## Boron partition inferred from a three-batch slag treatment

Molten silicon is treated with three equal, fresh batches of CaO–SiO₂–CaF₂ slag. The boron readings after the batches are to yield two unknowns: the partition ratio and the boron content of the untreated silicon. They also fix the limit of what the same total slag mass can remove by division into equal batches.

### Model

Let $C_n$ be the mass fraction of boron in the silicon after batch $n$, and $C_0$ its initial value. The partition ratio $L$ is the mass fraction of boron in the slag divided by that in the silicon at equilibrium. Let $s$ be the total slag mass divided by the silicon mass, and $N$ the number of equal batches.

The premises are that $L$ is constant, each batch enters free of boron, reaches equilibrium and is completely separated, the masses of silicon and slag stay constant, and boron leaves the silicon only into the slag. The boron balance of one batch, per unit mass of silicon, is then

$$C_{n-1}=C_n+\frac{s}{N}\,L\,C_n .$$

Repeating this step $N$ times gives the fraction left,

$$f_N=\frac{C_N}{C_0}=\left(1+\frac{Ls}{N}\right)^{-N}.$$

To find its trend, treat $N$ as continuous and set $v=Ls/N>0$. Then

$$-\frac{d\ln f_N}{dN}=\ln(1+v)-\frac{v}{1+v}=\int_0^v\frac{t\,dt}{(1+t)^2}>0 .$$

Thus $f_N$ falls as $N$ grows. Since $\ln(1+v)/v\to1$ as $v\to0$, its limit is $f_\infty=e^{-Ls}$, a lower bound for every finite $N$.

### Data and problem

The following values are made for this exercise and rounded as data are. The silicon mass is 10 kg and each slag batch has a mass of 5 kg.

| After batch | Boron reading (ppm by mass) |
|---|---|
| 1 | 9.41 |
| 2 | 4.68 |
| 3 | 2.15 |

Each reading has an independent relative standard uncertainty $\varepsilon=$ 0.04. The batch-to-silicon mass ratio $\sigma=s/3$ has a relative standard uncertainty $\eta=$ 0.02, common to all batches and independent of the readings.

**Problem.** Infer $L$ and $C_0$ with their standard uncertainties, and find the bound $f_\infty$ for the same total slag mass.

### Solution

Put $y_n=\ln C_n$, with $C_n$ expressed in ppm by mass. The model becomes a straight line,

$$y_n=a-gn,\qquad a=\ln C_0,\qquad g=\ln(1+L\sigma).$$

To first order, equal relative errors in $C_n$ are equal absolute errors in $y_n$, so the three points have equal weight. Least squares gives

$$g=\frac{y_1-y_3}{2},\qquad a=\frac{4y_1+y_2-2y_3}{3}.$$

Hence

$$L=\frac{e^g-1}{\sigma}=\frac{\sqrt{C_1/C_3}-1}{\sigma},\qquad C_0=e^a .$$

The results are $L=$ 2.18 and $C_0=$ 19.9 ppm by mass.

Two parameters fitted to three readings leave one check. The combination $r=y_1-2y_2+y_3$ vanishes in the model and has standard uncertainty $\sqrt6\,\varepsilon$. Here $r=$ −0.0794, against an uncertainty of 0.0980. Its magnitude is within one standard uncertainty, so the readings are consistent with a constant $L$ at that level.

### How the errors carry through

The coefficients of the independent $y_n$ give

$$\operatorname{Var}(g)=\frac{\varepsilon^2}{2},\qquad \operatorname{Var}(a)=\frac{7\varepsilon^2}{3},\qquad \operatorname{Cov}(a,g)=\varepsilon^2 .$$

The positive covariance means that reading errors tend to raise or lower $L$ and $C_0$ together. With $dL=(e^g/\sigma)\,dg-L\,d\sigma/\sigma$, first-order propagation yields

$$\left(\frac{\delta L}{L}\right)^2=\left(\frac{1+L\sigma}{L\sigma}\right)^2\frac{\varepsilon^2}{2}+\eta^2,\qquad \frac{\delta C_0}{C_0}=\sqrt{\frac73}\,\varepsilon .$$

Therefore $\delta L=$ 0.13 and $\delta C_0=$ 1.2 ppm by mass. The factor $1+1/(L\sigma)$ shows that weak extraction per batch makes $L$ less certain at the same $\varepsilon$. A calibration factor common to all readings would cancel from $L$ and multiply $C_0$.

### The limit for the same slag mass

The product needed for the bound is $Ls=3(e^g-1)$. It contains no $\sigma$, so the common mass-ratio error cancels. If the same total slag were divided into $M$ equal batches,

$$\ln f_M=-M\ln\left(1+\frac{3(e^g-1)}{M}\right),$$

$$\delta(\ln f_M)=\frac{3e^g}{1+3(e^g-1)/M}\,\frac{\varepsilon}{\sqrt2}.$$

| $M$ | Fraction left $f_M$ | $\delta(\ln f_M)$ |
|---|---|---|
| 1 | 0.234 | 0.042 |
| 3 | 0.109 | 0.085 |
| 6 | 0.0732 | 0.11 |
| $\infty$ | 0.0378 | 0.18 |

The bound is $f_\infty=$ 0.0378, with a one-standard-uncertainty interval in $\ln f_\infty$ that corresponds to fractions from 0.0316 to 0.0451. Its logarithm is less certain than that of the three-batch fraction by the factor $e^g=$ 2.09.

One, three and six equal batches are compared with the limit $M\to\infty$ through the fraction of boron left as a function of the total slag-to-silicon mass ratio $s$, with $L$ held at 2.18. The curves nearly coincide at small $s$ and separate on the logarithmic scale as $s$ grows, so the relative gain from dividing the slag increases with its total mass. The vertical line marks the ratio used here, $s=$ 1.5.

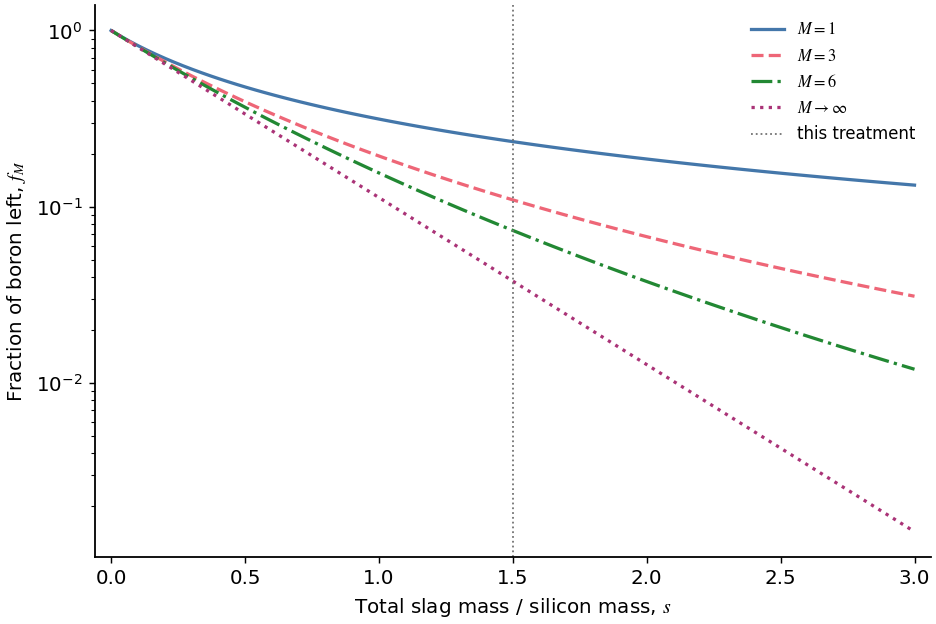

